# Dissociative-excitation floor in oxygen actinometry

Actinometry infers the density of ground-state O atoms from the ratio of an O emission line to a line of argon added in known amount. In an O₂ plasma the upper level of the O line has two parents: an electron can excite an O atom, or it can break an O₂ molecule and leave one fragment excited. If the second channel is ignored, its light is read as extra atoms. This page derives the resulting error for the O line at 844.6 nm, and the smallest O to O₂ ratio that can be recovered to a stated accuracy.

## 1. Premises and symbols

The densities of ground-state O, ground-state O₂, argon and electrons are $n_O$, $n_M$, $n_A$ and $n_e$. The true ratio sought is

$$r=\frac{n_O}{n_M}.$$

The derivation uses these premises:

1. **Two sources.** The upper level O\* is produced by electron impact on ground-state O, with rate coefficient $k_e$, and by dissociative excitation of ground-state O₂, with rate coefficient $k_{de}$. The latter counts O\* atoms produced. Cascades, stepwise excitation and recombination are left out.
2. **Common losses.** O\* is lost by radiation at total frequency $A$ and by quenching at frequency $\nu$. Both frequencies are the same for atoms from either source.
3. **Argon.** The upper level of the argon line is produced by electron impact on ground-state argon, with rate coefficient $k_A$.
4. **Observation.** The plasma is steady and uniform over the observed volume. Both lines are optically thin, and the detector accepts the full width of each line.
5. **Calibration.** The actinometric constant defined in section 3 is known at the electron temperature of the plasma.

Premise 4 matters for fast fragments: their Doppler-broadened light is collected with the same efficiency as light from slower atoms.

## 2. Emission from two parents

Let $n_*$ be the density of O\*. Production and loss give

$$\frac{dn_*}{dt}=n_e\left(k_e n_O+k_{de}n_M\right)-(A+\nu)n_* .$$

In the steady state the left side is zero, hence

$$n_*=\frac{n_e\left(k_e n_O+k_{de}n_M\right)}{A+\nu}.$$

If $A_\ell$ is the radiative frequency of the monitored line, each unit volume emits $A_\ell n_*$ photons per unit time in that line. Let $G_O$ be the factor that converts this emission rate into detector signal. With $B_O=G_OA_\ell/(A+\nu)$, the signal is

$$S_O=B_O\,n_e\left(k_e n_O+k_{de}n_M\right).$$

The same balance for argon, which has one source, gives

$$S_A=B_A\,n_e\,k_A\,n_A ,$$

where $B_A$ contains the corresponding detection, radiation and quenching factors of the argon line.

## 3. What the actinometer reports

The one-parent interpretation sets $k_{de}=0$. The signal ratio would then be

$$\frac{S_O}{S_A}=C\,\frac{n_O}{n_A},\qquad C=\frac{B_Ok_e}{B_Ak_A}.$$

Solving this relation for the atom density defines the apparent density:

$$n_O^{app}=\frac{n_A}{C}\,\frac{S_O}{S_A}.$$

Now insert the two-parent signal:

$$n_O^{app}=n_A\,\frac{B_Ak_A}{B_Ok_e}\,
\frac{B_O\left(k_e n_O+k_{de}n_M\right)}{B_Ak_An_A}
=n_O+\frac{k_{de}}{k_e}\,n_M .$$

The electron density has cancelled. Under these premises, a change in $n_e$ at fixed rate coefficients and composition leaves the error unchanged.

## 4. The apparent ratio and its floor

Define the dimensionless floor parameter

$$\delta=\frac{k_{de}}{k_e}.$$

Suppose first that the true $n_M$ is known from a separate measurement. Dividing $n_O^{app}$ by it gives the apparent ratio

$$\boxed{R=r+\delta}$$

and the relative overestimate

$$\boxed{\frac{R-r}{r}=\frac{\delta}{r}=\frac{k_{de}}{k_e}\,\frac{n_M}{n_O}}.$$

As $r\to0$ at fixed $\delta$, the reading tends to $\delta$ instead of zero. This limit is the dissociative-excitation floor.

The fraction of the O signal that comes from atoms is

$$f=\frac{k_en_O}{k_en_O+k_{de}n_M}=\frac{r}{r+\delta}.$$

It is also the logarithmic sensitivity of the reading at fixed $\delta$, because

$$\frac{d\ln R}{d\ln r}=\frac{r}{R}\frac{dR}{dr}=\frac{r}{r+\delta}=f.$$

At $r=\delta$, half of the signal comes from molecules, the reading is twice the true ratio, and a small fractional change in $r$ appears at half its size. Below this point the uncorrected reading is wrong by more than a factor of two. The information about $r$ is still present, since $r=R-\delta$. Section 7 shows how well it can be extracted.

### If the O₂ density comes from a particle balance

The boxed results depend on using the true $n_M$. Suppose instead that the total $N=n_O+n_M$ is known and that the molecular density is calculated as $N-n_O^{app}$. Then

$$N-n_O^{app}=n_O+n_M-n_O-\delta n_M=(1-\delta)n_M .$$

The excess atoms have been subtracted from the molecules. For $\delta<1$ the apparent ratio becomes

$$R_N=\frac{n_O^{app}}{N-n_O^{app}}=\frac{r+\delta}{1-\delta}.$$

For $0<\delta<1$ this exceeds $R$, because the same numerator is divided by a smaller denominator. Its floor is $\delta/(1-\delta)$. The corresponding correction is $r=(1-\delta)R_N-\delta$. A reported ratio must therefore state how its denominator was obtained.

## 5. Rate coefficients from cross sections

The floor depends on the electron energy distribution through $k_{de}/k_e$. To obtain an explicit dependence, take a Maxwellian distribution and let $T$ denote the electron temperature in energy units, $T=k_BT_e$. Heavy particles are treated as stationary, so the collision speed is the electron speed $v$. For electron mass $m$,

$$k=\int_0^\infty \sigma v\,4\pi\left(\frac{m}{2\pi T}\right)^{3/2}v^2e^{-mv^2/2T}\,dv .$$

Substitute the electron energy $\varepsilon=mv^2/2$. Then $v^3dv=2\varepsilon\,d\varepsilon/m^2$, and the integral becomes

$$k=\sqrt{\frac{8}{\pi m}}\;T^{-3/2}\int_0^\infty\sigma(\varepsilon)\,\varepsilon\,e^{-\varepsilon/T}\,d\varepsilon .$$

As a model, give each channel the cross section

$$\sigma(\varepsilon)=\sigma_0\left(1-\frac{E}{\varepsilon}\right)\quad(\varepsilon>E),\qquad \sigma(\varepsilon)=0\quad(\varepsilon\le E),$$

with threshold $E$ and high-energy value $\sigma_0$. The remaining integral follows from the substitution $x=\varepsilon-E$:

$$\int_E^\infty(\varepsilon-E)e^{-\varepsilon/T}d\varepsilon
=e^{-E/T}\int_0^\infty xe^{-x/T}dx=T^2e^{-E/T}.$$

Therefore

$$k=\sigma_0\sqrt{\frac{8T}{\pi m}}\;e^{-E/T}.$$

## 6. Temperature dependence of the floor

Label the atomic channel by $e$ and the molecular channel by $de$. Both contain the same mean electron speed, which cancels in the ratio:

$$\boxed{\delta(T)=s\,e^{-\Delta/T}},\qquad
s=\frac{\sigma_{0,de}}{\sigma_{0,e}},\qquad \Delta=E_{de}-E_e .$$

The sign of $\Delta$ follows from energy conservation. Starting from ground-state O, the electron must supply the excitation energy of O\*. Starting from ground-state O₂, it must supply that energy and also the bond energy. Any kinetic energy of the fragments adds to the requirement. Hence $\Delta>0$.

Differentiating the logarithm of $\delta$ gives

$$\frac{d\ln\delta}{d\ln T}=\frac{\Delta}{T}>0 .$$

In this model a hotter electron population raises the floor. A change in source conditions that alters $T$ can therefore change $R$ while $r$ stays fixed, even when the calibration constant $C$ is updated for the new temperature.

## 7. How far a correction reaches

Return to the case in which $n_M$ is measured separately. Let the measured apparent ratio be $R(1+x)$, with fractional error bounded by $|x|\le\rho$. Let the value used for the floor be $\hat\delta$, with $|\hat\delta-\delta|\le\eta\delta$. The corrected estimate is

$$\hat r=R(1+x)-\hat\delta=r+xR+(\delta-\hat\delta).$$

The triangle inequality then gives

$$\frac{|\hat r-r|}{r}\le\rho\left(1+\frac{\delta}{r}\right)+\eta\,\frac{\delta}{r}.$$

The bound is reached when $x=\rho$ and $\hat\delta=(1-\eta)\delta$, so it cannot be tightened without further information about the errors.

Now require the bound to be no larger than a tolerance $\tau>\rho$. Collecting the terms in $\delta/r$ gives

$$(\rho+\eta)\frac{\delta}{r}\le\tau-\rho ,$$

and hence

$$\boxed{r\ge r_{min}=\frac{\rho+\eta}{\tau-\rho}\,\delta}.$$

The usable limit is proportional to $\delta$, but its prefactor is set by the errors and the tolerance. Without a correction and with an error-free reading, $\hat\delta=0$ corresponds to $\eta=1$ and $\rho=0$. The limit is then $\delta/\tau$. The condition $r=\delta$ is the special case $\tau=1$, an error as large as the quantity itself.

## 8. Numerical illustration

Consider a dense inductive O₂ plasma with $r$ = 0.5, observed on the O line at 844.6 nm. The following inputs are assumed parameters of the model:

- electron temperature $T$ = 3 eV;
- thresholds $E_e$ = 11 eV and $E_{de}$ = 16 eV;
- cross-section ratio $s$ = 0.3;
- error bounds $\rho$ = 2 % for the reading and $\eta$ = 30 % for the floor.

The required tolerance is $\tau$ = 10 %. The threshold difference is $\Delta$ = 5 eV, so $\delta=s\,e^{-\Delta/T}$ = 0.0567. The formulas above then give:

| Quantity | Expression | Value |
|---|---|---|
| Apparent ratio, O₂ measured separately | $r+\delta$ | 0.557 |
| Relative overestimate | $\delta/r$ | 11.3 % |
| Share of O signal from molecules | $\delta/(r+\delta)$ | 10.2 % |
| Apparent ratio, O₂ from particle balance | $(r+\delta)/(1-\delta)$ | 0.590 |
| Relative overestimate with particle balance | $R_N/r-1$ | 18.0 % |
| Lowest ratio within tolerance, uncorrected and error-free reading | $\delta/\tau$ | 0.567 |
| Lowest ratio within tolerance, corrected | $r_{min}$ | 0.227 |
| Error bound after correction at the given $r$ | $\rho(1+\delta/r)+\eta\delta/r$ | 5.63 % |

The true ratio lies well above $\delta$, yet it is below the uncorrected limit $\delta/\tau$. The uncorrected reading therefore misses the tolerance. The true ratio is above $r_{min}$, so subtracting the floor brings the result within tolerance.

The relative error of the O to O₂ ratio is plotted against the true ratio $r$ at $T$ = 3 eV, for an uncorrected, error-free reading and as the upper bound after correction with $\rho$ = 2 % and $\eta$ = 30 %. Both curves fall as $r$ grows, but the corrected one reaches the tolerance of 10 % already at $r$ = 0.227, the uncorrected one only at 0.567. The given ratio lies between these two crossings.

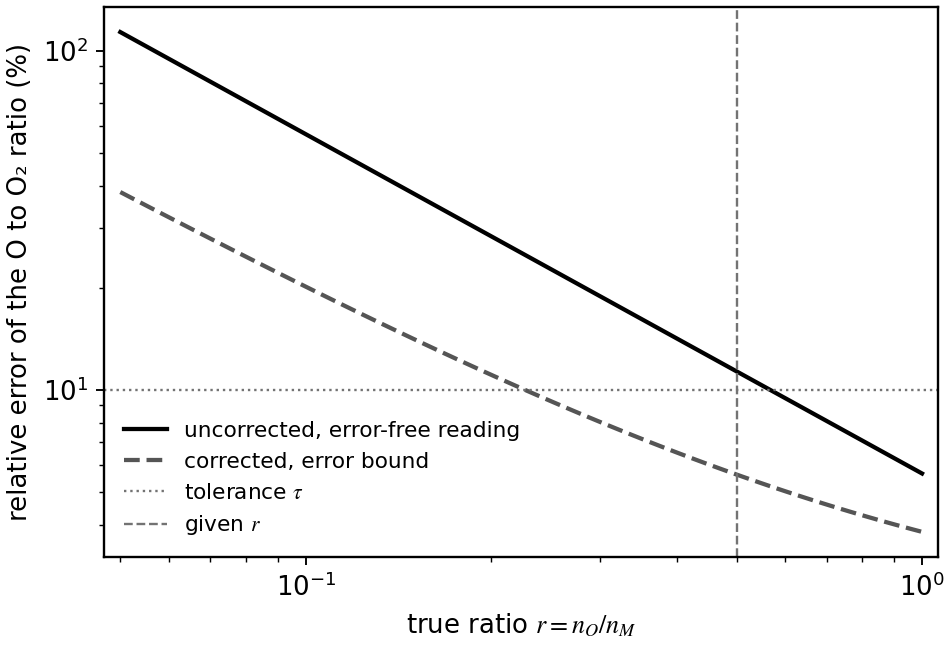

If the electron temperature rises to an assumed 4 eV at the same composition, the floor becomes 0.0860 and the apparent ratio becomes 0.586. The reading has risen by 5.26 % although the true O to O₂ ratio has not changed. For this model plasma, a trend in the corrected ratio must therefore be calculated with $\delta$ evaluated at the electron temperature of each reading.